## Premises and dimensionless groups

**Student:** In an amorphous oxide the field lowers the barrier of some bonds and raises that of others. The mean shift is zero, so why should bonds break any faster?

**Lecturer:** Because we average rates, and the rate is a convex function of the shift. Take these premises. Bonds break independently, once each, and do not heal. Their dipoles are frozen in isotropically distributed directions. The temperature $T$ and the field strength $F$ are uniform and constant in time. $F$ is the macroscopic oxide field, with any local-field factor absorbed in the effective dipole $p$. A dipole at angle $\theta$ to the field has the barrier $E_b-pF\cos\theta$, and we require $pF<E_b$ so that every barrier is positive. The constants $p$, $E_b$ and the attempt frequency $\nu$ are the same for all bonds and independent of $F$ and $T$. With $u=\cos\theta$, the Arrhenius rate is

$$k(u)=k_0e^{xu},\qquad k_0=\nu\,e^{-E_b/k_BT},\qquad x=\frac{pF}{k_BT}.$$

**Student:** With the stress time $t$, that makes six quantities: $\nu$, $E_b$, $p$, $F$, $k_BT$ and $t$. Must we take limits in each?

**Lecturer:** They contain three independent dimensions, namely energy, field and time, so they form three groups: $x$, $E_b/k_BT$ and $\nu t$. The rate law joins the last two into $\tau=k_0t$. The enhancement of the mean rate is therefore a function of $x$, and the broken fraction is a function of $x$ and $\tau$. The natural field is $F_T=k_BT/p$, and a logarithmic field slope must be $1/F_T$ times a dimensionless function.

Isotropy makes $u$ uniform on $[-1,1]$. At $t=0$, with all bonds intact, the mean rate is

$$\langle k\rangle=\frac{k_0}{2}\int_{-1}^{1}e^{xu}\,du=k_0\,\frac{\sinh x}{x}.$$

Its logarithmic slope at fixed temperature is

$$g=\frac{\partial\ln\langle k\rangle}{\partial F}=\frac{p}{k_BT}\,L(x),\qquad L(x)=\coth x-\frac1x,$$

where $L$ is the Langevin function.

**Student:** That is a difference of two falling functions. Why should it rise?

**Lecturer:** Differentiate under the integral. $L$ is the mean of $u$ with weight $e^{xu}$, that is, the mean cosine of the bonds that are breaking, so it stays below 1. Its derivative is the variance of $u$ with the same weight:

$$L'(x)=\frac{1}{x^2}-\frac{1}{\sinh^2x}>0.$$

Thus $g$ rises monotonically, and $\ln\langle k\rangle$ is convex in $F$.

## Weak and strong fields

**Student:** An aligned bond has the slope $p/k_BT$ even at zero field. How can the ensemble start with less?

**Lecturer:** The bonds at $u$ and $-u$ cancel at first order. For $x\ll1$, expanding $\sinh x$ gives

$$\ln\frac{\langle k\rangle}{k_0}=\frac{x^2}{6}-\frac{x^4}{180}+O(x^6),\qquad L=\frac{x}{3}-\frac{x^3}{45}+O(x^5).$$

The slope starts from zero as $p^2F/[3(k_BT)^2]$, with relative correction $-x^2/15$. It is quadratic in a small dipole.

For $x\gg1$, rewrite the same functions as

$$\langle k\rangle=\frac{k_0e^{x}}{2x}\left(1-e^{-2x}\right),\qquad L=1-\frac1x+\frac{2}{e^{2x}-1}.$$

Dropping the exponentially small terms leaves

$$g\simeq\frac{p}{k_BT}-\frac1F.$$

The slope is now linear in the dipole and tends to $p/k_BT$. Its leading correction contains neither $p$ nor $T$.

**Student:** If the aligned bonds dominate exponentially, I would expect an exponentially small correction. Where does a power of $x$ come from?

**Lecturer:** From counting them. Bonds within $k_BT$ of the lowest barrier satisfy $1-u<1/x$. For $x>1/2$ they fill a cone of half-angle

$$\theta_1=\arccos\left(1-\frac1x\right),$$

which tends to $\sqrt{2/x}$ at large $x$. They make up the fraction $1/(2x)$ of all bonds. Integrating $e^{xu}$ over the cone shows that they carry the share $(1-e^{-1})/(1-e^{-2x})$ of the mean rate, at least 63 percent. Raising the field makes these bonds faster but narrows the cone. The logarithmic derivative of their number is the term $-1/F$.

**Student:** Then where is the crossover? Dimensional analysis suggests $x=1$.

**Lecturer:** It fixes the scale, and the criterion fixes the factor. The leading forms $x/3$ and $1$ intersect at $x=3$, where $L$ is 0.672. The slope reaches half its limit at $x$ = 1.80 and nine tenths at $x$ = 10.0. Coming within a small fraction $\epsilon$ of the limit takes $x\simeq1/\epsilon$. Moreover, the premise $pF<E_b$ confines us to $x<E_b/k_BT$. The largest slope within the model is therefore bounded by $(p/k_BT)\,L(E_b/k_BT)$, which for $E_b\gg k_BT$ falls short of the limit by the fraction $k_BT/E_b$.

## Low and high temperatures

**Student:** Temperature enters both $k_0$ and $x$. Does an Arrhenius plot stay straight?

**Lecturer:** It curves. At fixed field the apparent activation energy is

$$E_{\rm app}=-\frac{\partial\ln\langle k\rangle}{\partial(1/k_BT)}=E_b-pF\,L(x),$$

the mean barrier of the bonds that are breaking. The two expansions of $L$ give

$$E_{\rm app}\simeq E_b-\frac{(pF)^2}{3k_BT}\quad(k_BT\gg pF),\qquad E_{\rm app}\simeq E_b-pF+k_BT\quad(k_BT\ll pF).$$

A hot ensemble samples all orientations nearly equally. A cold one samples nearly aligned bonds, and the bonds that are breaking lie on average $k_BT$ above the lowest barrier. The criterion $x=3$ puts the crossover at $T=pF/(3k_B)$.

## Numbers for a model of SiO₂

**Student:** Which regime applies between 5 and 12 MV/cm?

**Lecturer:** Model amorphous SiO₂ with an assumed dipole of 7 $e$ Å, an assumed barrier of 1.5 eV and an assumed attempt frequency of 1.0 × 10¹³ s⁻¹, at 300 K. All the following numbers belong to this model.

The field scale $F_T$ is 0.369 MV/cm, and the limiting slope $p/k_BT$ is 2.71 cm/MV. The crossover $x=3$ lies at 1.11 MV/cm, and the lowest barrier vanishes at $E_b/p$ = 21.4 MV/cm. The whole range lies between these two fields.

| $F$ (MV/cm) | $x$ | $\langle k\rangle/k_0$ | $L(x)$ | $g$ (cm/MV) | $E_{\rm app}$ (eV) | $\theta_1$ (degrees) |
|---|---|---|---|---|---|---|
| 5 | 13.5 | 2.80 × 10⁴ | 0.926 | 2.51 | 1.18 | 22.2 |
| 8 | 21.7 | 5.90 × 10⁷ | 0.954 | 2.58 | 0.966 | 17.5 |
| 12 | 32.5 | 1.99 × 10¹² | 0.969 | 2.62 | 0.686 | 14.3 |

At the lowest field, $x$ exceeds 3 at any temperature below 1350 K. In the first row the power correction $1/x$ is 0.0739, while the exponential term of $L$ is 3.5 × 10⁻¹².

**Student:** Then the slope is short of its limit by just 3.1 to 7.4 percent. Why not use $p/k_BT$ and forget the average?

**Lecturer:** Because a slope error accumulates in an exponent. Suppose the rate is known at a high field $F_1$ and projected to a lower field $F_2$, and put $r=F_1/F_2$. With both fields in the strong regime, the rate is proportional to $e^x/x$. Projecting with the constant slope $p/k_BT$ omits the factor $1/x$, so

$$\frac{\langle k\rangle(F_2)}{k_{\rm projected}}\simeq r.$$

Projecting with the tangent slope $p/k_BT-1/F_1$ raises the projected rate by $e^{1-1/r}$, so the ratio becomes $r\,e^{1/r-1}$. From 12 to 5 MV/cm the two ratios are 2.40 and 1.34. Both projections underestimate the rate. For the tangent this follows at any $x$, because a convex function lies above its tangents.

## Short and long times

**Student:** You keep the bonds isotropic, yet the field removes the aligned ones first. How long does the initial rate last?

**Lecturer:** Each bond survives with probability $e^{-kt}$, so the broken fraction is $\Phi=1-\langle e^{-kt}\rangle$, with the average taken over the original isotropic population. Since $k^2=k_0^2e^{2xu}$, the second moment is $\langle k^2\rangle=k_0^2\sinh(2x)/(2x)$, and $\langle k^2\rangle/\langle k\rangle^2=x\coth x$. Expanding in time gives

$$\Phi=\langle k\rangle t\left[1-\tfrac12\,x\coth x\;\langle k\rangle t+\dots\right].$$

Because $y-y^2/2\le1-e^{-y}\le y$ for $y\ge0$, the second term also bounds the error of the linear law. At large $x$ its relative size is $k_0e^xt/4$. The initial regime thus ends around

$$t_*=\frac{e^{-x}}{k_0},$$

the lifetime of an aligned bond, which is shorter than $1/\langle k\rangle$ by the factor $2x$. In our model $t_*$ is 2.09 × 10⁶ s at 5 MV/cm and 0.0122 s at 12 MV/cm.

**Student:** And after $t_*$, does the decay simply become exponential?

**Lecturer:** Put $z=\tau e^{x}$ and $w=\tau e^{-x}$, the elapsed time in units of the lifetimes of the fastest and the slowest bonds. Substituting $s=\tau e^{xu}$ in the average gives

$$\Phi=\frac{\operatorname{Ein}(z)-\operatorname{Ein}(w)}{2x},\qquad \operatorname{Ein}(z)=\int_0^z\frac{1-e^{-s}}{s}\,ds=\ln z+\gamma_E+\mathrm E_1(z).$$

Here $\gamma_E$ is Euler's constant and $\mathrm E_1(z)=\int_z^\infty e^{-s}\,ds/s$. At $t_*$ and large $x$, the broken fraction is $\operatorname{Ein}(1)/(2x)$, or 2.9 percent at 5 MV/cm and 1.2 percent at 12 MV/cm.

For $w\ll1\ll z$, use $\operatorname{Ein}(w)=w+O(w^2)$:

$$\Phi=\frac12+\frac{\ln\tau+\gamma_E}{2x}+\frac{\mathrm E_1(z)-w+O(w^2)}{2x}.$$

Since $\mathrm E_1(z)<e^{-z}/z$, the last fraction is small throughout this window, and damage grows logarithmically in time. From $z=1$ to $w=1$ the window spans $2x/\ln10$ decades: 11.8 at the lowest field and 28.2 at the highest.

An exponential tail appears for $w\gg1$. The surviving fraction is $[\mathrm E_1(w)-\mathrm E_1(z)]/(2x)$, and when also $z-w\gg1$, integration by parts gives

$$1-\Phi\simeq\frac{e^{-w}}{2xw}\left(1-\frac1w+\dots\right).$$

**Student:** At zero field all bonds are equivalent, so your logarithm had better disappear.

**Lecturer:** It does, because $z/w=e^{2x}$ tends to 1 and the window closes. Expanding $\exp(-\tau e^{xu})$ in $x$ at fixed $\tau$, with $\langle u\rangle=0$ and $\langle u^2\rangle=1/3$, gives

$$1-\Phi=e^{-\tau}\left[1+\frac{x^2}{6}\,\tau(\tau-1)+O(x^4)\right].$$

To this order a weak field increases the damage before $\tau=1$ and reduces it afterwards, when the survivors with raised barriers outweigh the early losses.

## The slope of a lifetime

**Student:** A lifetime is the time to reach some amount of damage. Is its field slope really $g$?

**Lecturer:** That depends on the amount. Define failure as reaching a field-independent fraction $\Phi_c$ at time $t_c$, and let $g_c=-\partial\ln t_c/\partial F$. For $\Phi_c\,x\coth x\ll1$, inverting the short-time series gives

$$t_c=\frac{\Phi_c}{\langle k\rangle}\left[1+\tfrac12\,\Phi_c\,x\coth x+\dots\right].$$

Hence $g_c\to g$ as $\Phi_c\to0$. At large $x$, with the leading correction,

$$g_c\simeq\frac{p}{k_BT}\left(1-\frac1x-\frac{\Phi_c}{2}\right).$$

If instead $2x\Phi_c\gg1$ and $2x(1-\Phi_c)\gg1$, failure falls in the logarithmic window. Solving that law for the time gives

$$t_c\simeq\frac{1}{k_0}\,e^{-(1-2\Phi_c)x-\gamma_E},\qquad g_c\simeq\frac{p}{k_BT}\,(1-2\Phi_c).$$

The crossover lies near $\Phi_c=1/(2x)$, the fraction of bonds in the cone.

**Student:** Your last formula says that the time to break half the bonds does not depend on the field. How can that be, when the initial rate changes by a factor of 7.1 × 10⁷ across our range?

**Lecturer:** In the logarithmic window the bonds break roughly in order of decreasing $u$. When the fraction $\Phi_c$ is gone, the front stands near $u=1-2\Phi_c$, and the bonds at the front set the slope. For $\Phi_c=1/2$ they are perpendicular to the field and their barrier is unshifted, so $t_c\simeq e^{-\gamma_E}/k_0$.

The plot below shows the full expression for $\Phi$ against $\tau=k_0t$ on a logarithmic axis, for our model at 300 K and fields of 5, 8 and 12 MV/cm. Each curve is straight across its logarithmic window, which widens with the field, and all three cross at $\Phi=1/2$, where $\tau\simeq e^{-\gamma_E}$ = 0.561. A stronger field thus reaches a smaller fraction sooner, but a larger one later.

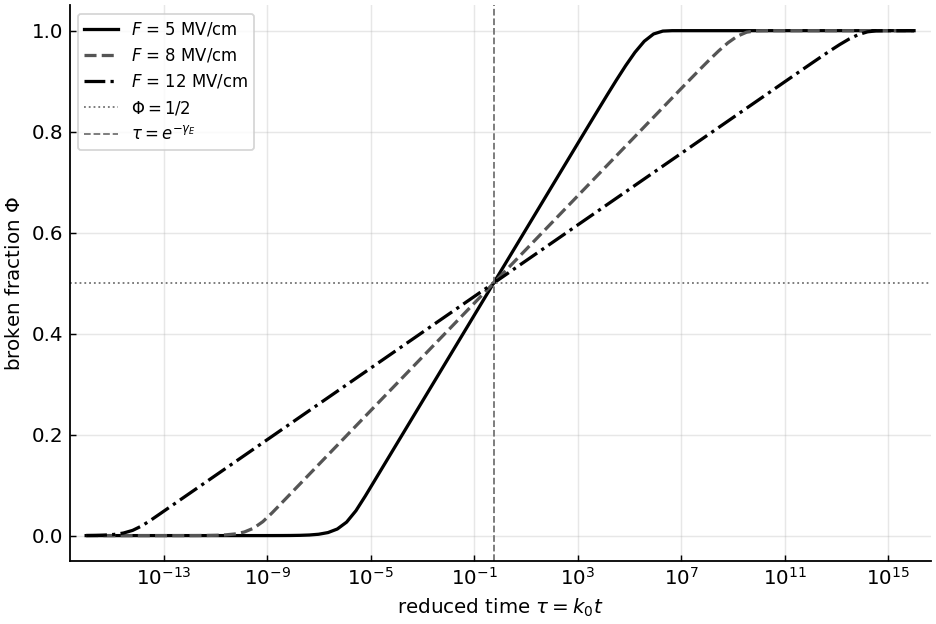

At 8 MV/cm the crossover fraction is 0.023 and $g$ is 2.583 cm/MV. For an assumed threshold of 0.001, below the crossover, solving the full expression for $\Phi$ gives $g_c$ = 2.581 cm/MV. For an assumed threshold of 0.2, above it, the result is 1.625 cm/MV. The two asymptotic formulas give 2.581 and 1.625 cm/MV, respectively. The initial slope $(p/k_BT)\,L(x)$ thus describes the lifetime when $\Phi_c\,x\coth x\ll1$.